\textbf{Student.} Two half-lines of hard rods, hot on the left and cold on the right, are joined at $x=0$ at time $t=0$. If I lengthen the rods, compress one side or change the temperatures, how does the energy current through the junction respond?

\textbf{Lecturer.} First the premises. The rods are classical, of mass $m$ and length $a$, and collide elastically. A collision swaps two velocities, so the number of rods with each velocity $v$ is conserved. At the Euler scale, large $x$ and $t$ at fixed ratio, we take each fluid cell to be in a generalised Gibbs ensemble, specified by its density $\rho(v)$ per unit length and velocity. Write $\bar\rho=\int\rho\,dv$ and count currents positive to the right.

Follow a velocity as a label. It jumps forward by $a$ on overtaking another label and backward by $a$ on being overtaken, so its mean speed obeys
\begin{equation}
v_{\rm eff}(v)=v+a\int\rho(u)\,[v_{\rm eff}(v)-v_{\rm eff}(u)]\,du .
\end{equation}
Multiplying by $\rho(v)$ and integrating shows that the particle current $j=\int\rho v_{\rm eff}\,dv$ equals $\int\rho v\,dv$. Define the filling $n=\rho/(1-a\bar\rho)$, with moments $N=\int n\,dv$ and $J=\int vn\,dv$. Then $j=J/(1+aN)$ and
\begin{equation}\label{veff}
v_{\rm eff}=\frac{v-aj}{1-a\bar\rho}=(1+aN)v-aJ=\frac{(E')^{\rm dr}}{(p')^{\rm dr}} .
\end{equation}
Here $p=mv$, $E=mv^2/2$, primes are $v$ derivatives, and the dressing $h^{\rm dr}=h-a\int nh^{\rm dr}dv$ gives $(p')^{\rm dr}=m/(1+aN)$ and $(E')^{\rm dr}=m(v-aj)$.

\textbf{Student.} Why introduce $n$? The conserved density is $\rho$.

\textbf{Lecturer.} It is: $\partial_t\rho+\partial_x(v_{\rm eff}\rho)=0$. But by \eqref{veff} and particle conservation, $1-a\bar\rho$ obeys the same continuity equation. Their ratio therefore satisfies
\begin{equation}
\partial_t n+v_{\rm eff}\,\partial_x n=0 .
\end{equation}
For a solution depending on $\xi=x/t$, this reads $(v_{\rm eff}-\xi)\,\partial_\xi n=0$. Since $v_{\rm eff}$ increases with $v$, the partitioning solution is
\begin{equation}
n(v;\xi)=\begin{cases}n_L(v),&v>w,\\ n_R(v),&v<w,\end{cases}
\qquad v_{\rm eff}(w)=\xi .
\end{equation}
The threshold $w$ is unique, because $\xi=(1+aN)w-aJ$ has derivative $d\xi/dw=1+aN>0$. At the junction, $\xi=0$, we get $\rho v_{\rm eff}=n(v-w)$ and
\begin{equation}\label{cur}
w=aj,\qquad j=\int(v-w)\,n\,dv,\qquad j_E=\int E\,(v-w)\,n\,dv .
\end{equation}

\textbf{Student.} And the reservoirs?

\textbf{Lecturer.} For $i=L,R$, the filling $n_i$ is a Maxwellian of zero mean, width $s_i=\sqrt{kT_i/m}$ and weight $N_i$, with $k$ Boltzmann's constant. The Tonks equation of state gives $N_i=\bar\rho_i/(1-a\bar\rho_i)=P_i/kT_i$, where $P_i$ is the pressure. At $w=0$ each side supplies a particle flux $\Gamma_i=N_is_i/\sqrt{2\pi}$ and an energy flux $\Gamma_ikT_i$. Choose a reference state with $\Gamma_L=\Gamma_R=\Gamma$. Then $w=0$ solves \eqref{cur}, and
\begin{equation}
j=0,\qquad j_E=\Gamma k(T_L-T_R).
\end{equation}
Take $T_L=900$ K and $T_R=100$ K, with assumed model parameters $m=30$ amu, $a=0.4$ nm and $N_L=5$ nm$^{-1}$. Balance requires $N_R=15$ nm$^{-1}$, and the model carries $j_E=11.0$ nW.

\textbf{Student.} Then I just recompute the two fluxes after each change.

\textbf{Lecturer.} You would miss the shift of $w$. The integrands in \eqref{cur} vanish at $v=w$, so in the reference state $\partial j/\partial w=-N_0$, with $N_0=(N_L+N_R)/2$, and $\partial j_E/\partial w=-(P_L+P_R)/4$. Inserting $w=a\,\delta j$ gives, to first order,
\begin{equation}
\delta j=\frac{\delta\Gamma_L-\delta\Gamma_R}{1+aN_0},
\end{equation}
\begin{equation}\label{resp}
\frac{\delta j_E}{k}=(T_L-T_*)\,\delta\Gamma_L-(T_R-T_*)\,\delta\Gamma_R+\Gamma(\delta T_L-\delta T_R),
\end{equation}
where
\begin{equation}
T_*=\frac{a(P_L+P_R)}{4k(1+aN_0)}=\frac{\eta}{2}\sqrt{T_LT_R},\qquad \eta=\frac{aN_0}{1+aN_0}.
\end{equation}
The second form of $T_*$ uses the balance $N_L\sqrt{T_L}=N_R\sqrt{T_R}$. The packing fraction at the junction is $\eta=0.800$, so $T_*=120$ K. For a fractional increase $\epsilon$ of some parameter, write $\delta j_E/j_E=S\epsilon$ and $\Delta T=T_L-T_R$. Now predict: longer rods, at fixed pressures and temperatures.

\textbf{Student.} Longer jumps, so more current.

\textbf{Lecturer.} The fillings $n_i$ are unchanged, so $w=0$ remains the solution and $S=0$. At the junction the labels move faster in proportion to $1+aN_0$, and their density falls by the same factor.

\textbf{Student.} Then hold the densities fixed instead.

\textbf{Lecturer.} Now the free length shrinks, and $\delta\Gamma_i/\Gamma=aN_i\epsilon$. The denser cold side gains more flux, so rods flow left. Nevertheless \eqref{resp} gives
\begin{equation}
S=\frac{a(P_L-P_R)/k+aT_*(N_R-N_L)}{\Delta T}=2.10 .
\end{equation}
Both terms are positive, since balance implies $P_L>P_R$ and $N_R>N_L$.

\textbf{Student.} Raising the hot pressure at fixed temperatures sends in more hot rods. That must increase the current.

\textbf{Lecturer.} Yes. Here $\delta\Gamma_L=\Gamma\epsilon$, so $S=(T_L-T_*)/\Delta T=0.975$. The shift of $w$ reduces the gain but cannot reverse it, because $T_*<T_L/2$.

\textbf{Student.} And raising the cold pressure sends more energy leftward, so the current drops.

\textbf{Lecturer.} Each unit of extra $\Gamma_R$ does remove $kT_R$. But labels passing to the left kick those they meet to the right: $w$ turns negative, and every flux $n(v-w)$ gains $-wn$. This returns $kT_*$, so
\begin{equation}
S=\frac{T_*-T_R}{\Delta T}=0.0250 .
\end{equation}

\textbf{Student.} Positive? I push from the cold side and more energy comes toward me?

\textbf{Lecturer.} Provided $\eta>2\sqrt{T_R/T_L}$, which requires $T_L>4T_R$. At our reference pressures and temperatures the sign changes at $a=0.200$ nm. For rods a quarter of the original length, $S=-0.0312$, and your prediction holds.

\textbf{Student.} Next, heat the left side at fixed pressure. Surely rods flow to the right.

\textbf{Lecturer.} They flow left, since $\Gamma_L\propto P_L/\sqrt{T_L}$ falls: $\delta\Gamma_L=-\Gamma\epsilon/2$. The energy per crossing rod rises by the fraction $\epsilon$, which wins, and $S=(T_L+T_*)/(2\Delta T)=0.637$.

\textbf{Student.} If I scale both temperatures, I expect $S=2$, from the low-temperature law $j_E=\pi ck^2(T_L^2-T_R^2)/12\hbar$ with central charge $c$.

\textbf{Lecturer.} That law rests on a different filling. Take free spinless fermions with one linear branch in each direction, and measure $E$ from a common chemical potential. States cross the junction at the rate $dE/2\pi\hbar$, occupied according to Fermi functions $f_i$, so
\begin{equation}
j_E=\int_{-\infty}^{\infty}\frac{E\,(f_L-f_R)}{2\pi\hbar}\,dE=\frac{\pi k^2}{12\hbar}\,(T_L^2-T_R^2),
\end{equation}
the case $c=1$. For classical rods at fixed densities, multiplying both temperatures by $\lambda$ multiplies every velocity by $\sqrt\lambda$. Hence $j_E$ scales as $\lambda^{3/2}$, and $S=3/2$.

\textbf{Student.} These are first-order arguments. Do the signs survive a finite change?

\textbf{Lecturer.} Calculate. With $\phi(z)=e^{-z^2/2}/\sqrt{2\pi}$ and $Q(z)=\tfrac12\,\mathrm{erfc}(z/\sqrt2)$, put $A(z)=\phi-zQ$ and $B(z)=2\phi-zQ$. The Gaussian integrals in \eqref{cur} give
\begin{equation}
w=a\left[N_Ls_LA(w/s_L)-N_Rs_RA(-w/s_R)\right],
\end{equation}
\begin{equation}
j_E=\frac m2\left[N_Ls_L^3B(w/s_L)-N_Rs_R^3B(-w/s_R)\right].
\end{equation}
Solve the first for $w$ and insert it in the second. For an increase of 2\%, the prediction $S\epsilon$ and the calculated relative change of $j_E$ are:

\begin{center}
\begin{tabular}{lccc}
Quantity increased & Predicted (\%) & Calculated (\%) & $w$ (m/s)\\
\hline
$a$, fixed pressures & $0$ & $0$ & $0$\\
$a$, fixed densities & $4.20$ & $4.39$ & $-7.01$\\
$P_L$ & $1.95$ & $1.95$ & $1.58$\\
$P_R$ & $0.0500$ & $0.0485$ & $-1.58$\\
$P_R$, rods of length $a/4$ & $-0.0625$ & $-0.0628$ & $-0.990$\\
$T_L$, fixed pressures & $1.27$ & $1.27$ & $-0.789$\\
Both $T_i$, fixed densities & $3$ & $3.01$ & $0$\\
\end{tabular}
\end{center}

Every sign survives this increase, and each nonzero prediction lies within a tenth of its calculated value. Since $w=aj$, the last column gives the direction of particle flow. Raising the cold pressure by 2\% drives rods leftward for both lengths, yet it raises the energy current for the long rods and lowers it for the short ones.

How long must the rods be for a push from the cold side to raise the energy current? The plot shows $\delta j_E/(\epsilon j_E)$ against $a$ when $P_R$ is raised by the fraction $\epsilon$ from the reference pressures, with $T_L=900$ K and $T_R=100$ K held fixed. The first-order response rises from $-T_R/\Delta T=-0.125$ for point particles and passes through zero at $a=0.200$ nm; the full solution for a large increase, $\epsilon=0.5$, also changes sign, but only for longer rods.

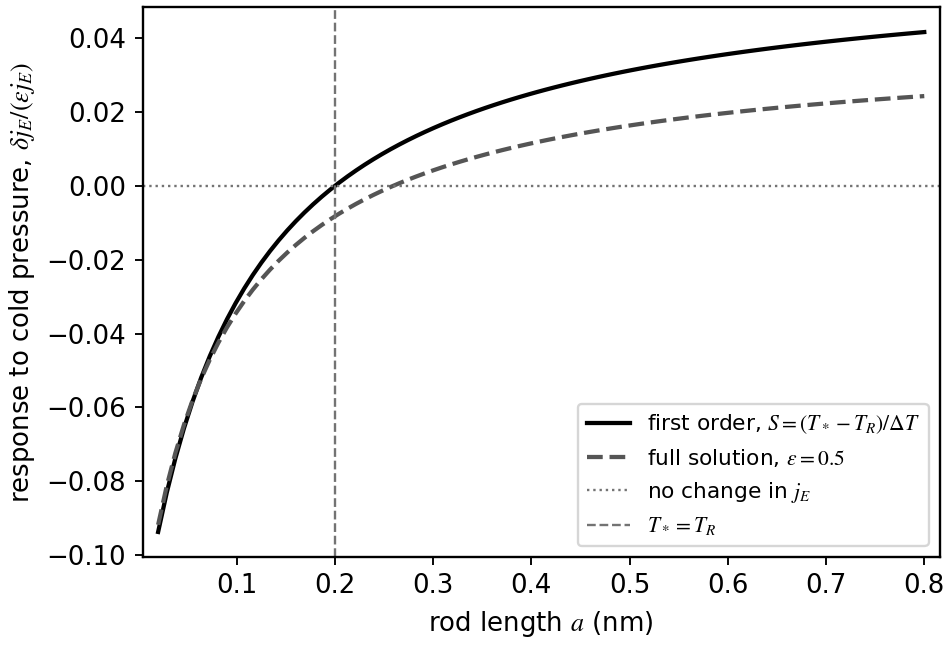

